# Corrected diffusion approximation for the normal CUSUM: limits and scaling

## 1. Result and conventions

Wafer bow $Y_n$ is read on one wafer per run after Si$_3$N$_4$ deposition.

- Readings are independent and normal, with known standard deviation $\sigma$.
- Target mean $\mu_0$; actual mean $\mu_0+\delta$, with the shift present from the first run.
- Upper one-sided chart, with $Z_n=(Y_n-\mu_0)/\sigma$:

$$C_0=0,\qquad C_n=\max(0,\;C_{n-1}+Z_n-k),\qquad \text{signal when } C_n\ge h .$$

- $d=\delta/\sigma$, and $D=d-k$ is the mean step. The step variance is 1.
- $A$ is the average run length (ARL), the mean number of runs up to and including the signal.

The approximation under study is

$$A\simeq\frac{e^{-2Db}+2Db-1}{2D^2},\qquad b=h+2\rho,\qquad \rho=-\frac{\zeta(1/2)}{\sqrt{2\pi}},\tag{1}$$

with $2\rho$ = 1.165. At the critical shift $d=k$, where $D=0$, it becomes $A=b^2$.

## 2. Dimensional analysis

**Discrete chart.** In length units the inputs are $\sigma$, $H=h\sigma$, $K=k\sigma$ and $\delta$. Lengths form the ratios $h,k,d$. The steps contain $\delta$ and $K$ through $\Delta=\delta-K=D\sigma$, so $A=f(h,D)$: two groups.

**Diffusion.** Replace the sum by Brownian motion and give the run count its own dimension:

| quantity | dimension |
|---|---|
| variance rate $\sigma^2$ | length² / run |
| drift $\Delta$ | length / run |
| barrier $H$ | length |
| mean time $A$ | run |

Four quantities and two dimensions leave two groups, $A\sigma^2/H^2$ and $\Delta H/\sigma^2$. One is therefore a function of the other.

To find that function, let $u(z)$ be the mean time to absorption at $b$ from level $z$, with reflection at 0:

$$\tfrac12u''+Du'=-1,\qquad u'(0)=0,\qquad u(b)=0 .$$

Multiplication by $2e^{2Dz}$ and one integration give $u'(z)=-2\int_0^z e^{-2D(z-y)}dy$. A second integration gives

$$u(0)=2\int_0^b\!\!\int_0^z e^{-2D(z-y)}\,dy\,dz=\frac{e^{-2Db}+2Db-1}{2D^2}.$$

In scaled form,

$$A=b^2F(x),\qquad x=2Db,\qquad F(x)=\frac{2(e^{-x}+x-1)}{x^2}.\tag{2}$$

Discrete steps bring in a second length, of order $\sigma$. Sections 3 and 4 show that it enters as the barrier shift $2\rho\sigma$.

## 3. The barrier shift at the critical point

Take $D=0$. Split the chart into cycles. Each cycle is a walk $S_n$ from 0, stopped at the first $T$ with $S_T\le0$ (reset) or $S_T\ge h$ (signal). If $p$ is the probability that a cycle signals, the mean number of cycles is $1/p$, and Wald's identity gives $A=E[T]/p$.

**Overshoots.** Let $\mathcal H$ be the depth at which the unrestricted walk first falls below 0, with moments $m_1,m_2$. Passage of a distant barrier has an overshoot with limiting mean $\rho=m_2/(2m_1)$ and some second moment $r_2$, by the renewal theorem. Since $\mathcal H$ has a density and exponential moments, Stone's form of the theorem makes the remainder exponentially small in $h$. It is dropped here.

- Upward exit: the overshoot over $h$ has moments $\rho,r_2$. Paths that fall first still have a distant barrier to cross, so removing them leaves these moments unchanged.
- Downward exit with depth $R$: paths that reach $h$ first would later cross 0 from afar. Subtract them:

$$E[R;\text{down}]=m_1-p\rho,\qquad E[R^2;\text{down}]=m_2-p\,r_2 .$$

**First moment.** $E[S_T]=0$ gives $p(h+\rho)=m_1-p\rho$, hence $p=m_1/(h+2\rho)$.

**Second moment.** $E[T]=E[S_T^2]$ gives

$$A=\frac{p(h^2+2h\rho+r_2)+m_2-p\,r_2}{p}
=h^2+2h\rho+2\rho(h+2\rho)=(h+2\rho)^2 .\tag{3}$$

The moment $r_2$ cancels. At $D=0$ the law $A=b^2$ thus includes the constant term, with a remainder exponentially small in $h$.

**Value of $\rho$.** For a symmetric continuous step, Wiener–Hopf factorisation reads

$$1-e^{-t^2/2}=\left|1-E\,e^{it\mathcal H}\right|^2 .$$

The order $t^2$ gives $m_1^2=1/2$. The function $g(\lambda)=\log\{(1-E e^{-\lambda\mathcal H})/(m_1\lambda)\}$ is analytic for $\mathrm{Re}\,\lambda>0$, grows logarithmically at infinity, and starts as $-\rho\lambda$. On the imaginary axis its real part is half of

$$L(t)=\log\frac{2(1-e^{-t^2/2})}{t^2}.$$

Poisson's formula for the half-plane, divided by $\lambda$ and taken to $\lambda\to0^+$, gives

$$\rho=-\frac1\pi\int_0^\infty\frac{L(t)}{t^2}\,dt=-\frac{\zeta(1/2)}{\sqrt{2\pi}} .$$

The integral evaluates numerically to 0.58260; the zeta form gives 0.58260.

## 4. The same shift away from the critical point

Let $D\to0$ and $h\to\infty$ with $Dh$ fixed. Then $p$ is of order $D$. Two identities hold for a cycle:

$$D\,E[T]=E[S_T],\qquad E[e^{-2DS_T}]=1 .$$

Write $a=E[R;\text{down}]$. Its second-moment counterpart is $2\rho a$ to leading order. The second identity becomes

$$p\left(1-e^{-2D(h+\rho)}\right)\simeq 2Da\,(1+2D\rho).$$

Insert $a/p$ into the first identity:

$$DA\simeq h+\rho-\frac{1-e^{-2D(h+\rho)}}{2D(1+2D\rho)}
\simeq h+2\rho-\frac{1-e^{-2D(h+2\rho)}}{2D}.\tag{4}$$

Division by $D$ is (1). The terms dropped in $DA$ are of order $D$, so those dropped in $A$ are of order 1. Retained are $h^2$-type terms of order $D^{-2}$ and the shift terms of order $D^{-1}$.

## 5. Regimes of the drift $D$

**Critical regime, $\lvert x\rvert\ll1$.** Expansion of $e^{-x}$ gives

$$F=1-\frac x3+\frac{x^2}{12}-\dots,\qquad
A=b^2-\frac{2Db^3}{3}+\frac{D^2b^4}{3}-\dots\tag{5}$$

The critical point is no extremum: the slope of (1) there is $-2b^3/3$.

**Fast detection, $x\gg1$ with $D\ll1$.** The exponential drops out:

$$A\simeq\frac bD-\frac1{2D^2}.\tag{6}$$

The first term is distance over speed. The second has relative size $1/x$.

**Rare signals, $x=-y$, $y\gg1$, $\lvert D\rvert\ll1$.**

$$A=\frac{e^{y}-y-1}{2D^2}\simeq\frac{e^{2\lvert D\rvert b}}{2D^2}\left[1-(1+y)e^{-y}\right].\tag{7}$$

**Crossovers.**

- The leading forms $b^2$ and $b/D$ meet at $D=1/b$, that is $x=2$.
- For $D<0$ the leading forms do not meet: $2e^y/y^2$ has its minimum $e^2/2>1$ at $y=2$. A factor of two in $A$ defines the crossover instead.
- $F=1/2$ at $x$ = 2.56; $F=2$ at $x$ = −1.79.

$\lvert x\rvert=2\lvert D\rvert b$ is varied for both signs of the drift, and the scaled run length $F=A/b^2$ is plotted with its leading forms; no other parameter enters. For $D>0$, $F$ passes below the crossing of the critical and fast-detection forms at $x=2$ and then approaches $2/x$. For $D<0$, the rare-signal form stays above the critical value throughout, and $F$ rises to join it from below.

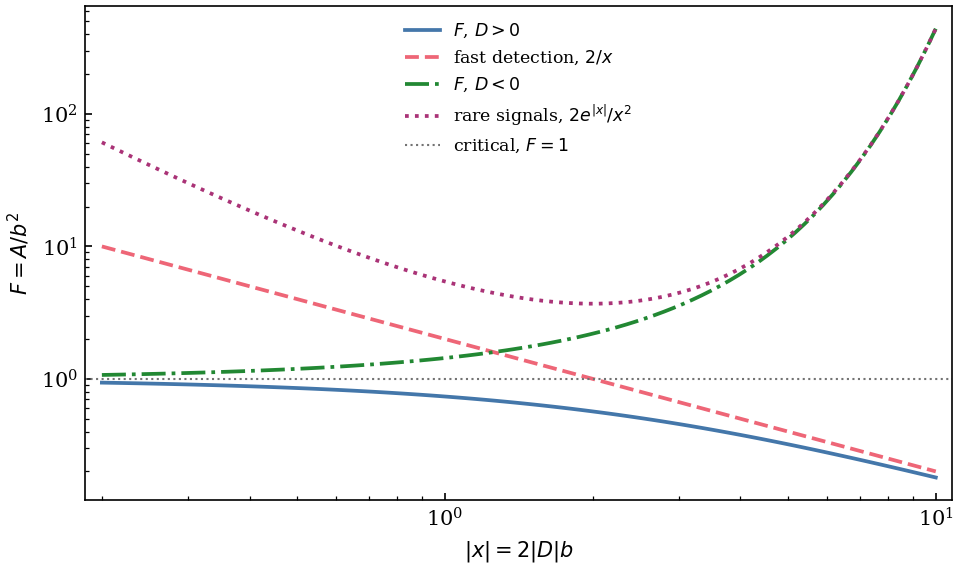

**Outer scales.** The expansion in Section 4 used $2\lvert D\rvert\rho\ll1$. This parameter reaches 1 at $\lvert D\rvert=1/(2\rho)$ = 0.858, whatever $h$ is.

For large positive $D$ the discrete chart obeys its own law. With $\Phi$ the standard normal distribution function, the first run fails to signal with probability $\Phi(h-D)$. A higher starting level cannot lengthen the mean wait, so $A\le1+\Phi(h-D)A$. Therefore

$$1+\Phi(h-D)\;\le\;A\;\le\;\frac1{\Phi(D-h)},\tag{8}$$

and $A\to1$ as $D-h\to\infty$. Formula (1) tends to 0 instead.

## 6. Regimes of the limit $h$

**Local exponent.** At fixed $D$,

$$\frac{\partial\ln A}{\partial\ln b}=\frac{x(1-e^{-x})}{e^{-x}+x-1}.$$

It tends to 2 for $x\to0$, to 1 for $x\to\infty$, and grows as $\lvert x\rvert$ for $x\to-\infty$.

**Large $h$ at $D=0$.**

$$A=h^2\left(1+\frac{4\rho}{h}+\frac{4\rho^2}{h^2}\right).$$

The leading correction equals the leading term at $h=4\rho$ = 2.33. Below that limit the linear term exceeds $h^2$.

**Small $h$.** Let $L(u)$ now denote the mean remaining run length from level $u$, and $\varphi$ the standard normal density. Conditioning on one step gives

$$L(u)=1+L(0)\Phi(-u-D)+\int_0^hL(y)\,\varphi(y-u-D)\,dy .\tag{9}$$

At $u=0$ and first order in $h$, $L(y)$ may be replaced by $L(0)$:

$$A=\frac1{\Phi(D)}+\frac{h\,\varphi(D)}{\Phi(D)^2}+O(h^2),\qquad
A=2+\frac{4h}{\sqrt{2\pi}}+O(h^2)\ \text{ at } D=0 .\tag{10}$$

As $h\to0^+$, $b^2$ tends to $4\rho^2$ = 1.36, while the chart tends to 2. The line (10) and the parabola $b^2$ meet at

$$h_\times=-2(\rho-\varphi_0)+\sqrt{4(\rho-\varphi_0)^2+2-4\rho^2},\qquad \varphi_0=\frac1{\sqrt{2\pi}},$$

which is 0.514. This marks the change from one-step to diffusive behaviour.

**Numerical check at $D=0$.** Equation (9) is solved by the midpoint rule with $m$ = 40 and $2m$ cells. The combination $(4A_{2m}-A_m)/3$ removes the error of second order in cell width.

| $h$ | $b^2$ | equation (9) |
|---|---|---|
| 0.5 | 2.7729 | 3.0651 |
| 1 | 4.6881 | 4.7498 |
| 2 | 10.018 | 10.004 |
| 5 | 38.010 | 38.010 |

## 7. Regimes of $k$, $d$ and $\sigma$

**Reference $k$ and shift $d$.** Both enter through $D$, so $\partial A/\partial k=-\partial A/\partial d$ at fixed $h$. On the line $d=k$ the ARL does not depend on $k$.

With no shift, $D=-k$ and $A=A_0$:

- $kb\ll1$: $A_0\simeq b^2(1+2kb/3)$. The chart barely separates target from critical shift.
- $kb\gg1$, $k\ll1$: $A_0\simeq e^{2kb}/(2k^2)$.

Solve the second form for $b$ and insert it into $A=b^2$:

$$A_{\rm crit}\simeq\left[\frac{\ln(2k^2A_0)}{2k}\right]^2 .\tag{11}$$

At fixed $k$, the critical delay grows as the squared logarithm of the in-control ARL. Restoring the dropped terms replaces $2k^2A_0$ by $2k^2A_0+2kb+1$.

**Noise $\sigma$ at fixed $H$, $K$, $\delta$.** With $B=H+2\rho\sigma$,

$$A=\frac{B^2}{\sigma^2}\,F\!\left(\frac{2\Delta B}{\sigma^2}\right).$$

- $\Delta=0$: $A=(H/\sigma+2\rho)^2$. For $\sigma\ll H$ this is $H^2/\sigma^2+4\rho H/\sigma$ to leading correction. The logarithmic slope is $\partial\ln A/\partial\ln\sigma=-2h/b$.
- $\Delta>0$, $\sigma^2\gg2\Delta B$: critical behaviour, with relative correction $-2\Delta B/(3\sigma^2)$.
- $\Delta>0$, $\Delta\ll\sigma\ll\sqrt{2\Delta B}$: $A\simeq B/\Delta-\sigma^2/(2\Delta^2)$. The left inequality keeps $D$ small; the right one makes $x$ large. The window opens when $H\gg\Delta$.

## 8. Numbers for the bow chart at $d=k$

Model inputs: $k$ = 0.5, $h$ = 5, and an assumed run-to-run standard deviation $\sigma$ = 4 µm.

| quantity | value |
|---|---|
| reference $K$, equal to the critical shift | 2 µm |
| signal limit $H$ | 20 µm |
| barrier shift $2\rho\sigma$ | 4.66 µm |
| corrected limit $b$ | 6.165 |
| ARL without barrier shift, $h^2$ | 25 runs |
| ARL with barrier shift, $b^2$ | 38.0 runs |
| signal probability per cycle, $1/(\sqrt2\,b)$ | 0.115 |
| mean cycle length, $b/\sqrt2$ | 4.36 runs |

The last two rows follow from $p=m_1/b$ and $E[T]=pA$. The barrier shift supplies a fraction 0.342 of the ARL.

**Width of the critical region.** By (1), the ARL halves at $D$ = 0.207 and doubles at $D$ = −0.145. In bow these are a shift 0.829 µm above the critical one and 0.582 µm below it.

**Off-critical check at the same $h$.** The regime form is the quadratic (5) for the two inner rows. For the outer rows it is (6) when $D>0$ and the leading term of (7) when $D<0$.

| $D$ | $x$ | formula (1) | regime form | equation (9) |
|---|---|---|---|---|
| −0.5 | −6.17 | 937.5 | 951.8 | 930.6 |
| −0.1 | −1.23 | 59.93 | 58.45 | 59.91 |
| 0.1 | 1.23 | 26.22 | 27.20 | 26.23 |
| 0.5 | 6.17 | 10.33 | 10.33 | 10.38 |

In all four rows formula (1) and equation (9) agree within 2 percent.

The first row is the chart on target, since $D=-k$ means $d=0$. Its ARL from (1), inserted into (11), returns a critical delay of 37.8 runs, against $b^2$ = 38.0 runs.

**Misjudged noise.** Keep $K$ and $H$ fixed in micrometres and let the true $\sigma$ be 1.1 times the assumed one. A shift $\delta=K$ remains critical, because $\Delta=0$ does not contain $\sigma$. The ARL becomes $(h/$1.1$\,+2\rho)^2$ = 32.6 runs.

**Large-shift end.** For this $h$, formula (1) falls to 1 at $D$ = 6.08. Beyond it the formula violates the lower bound in (8).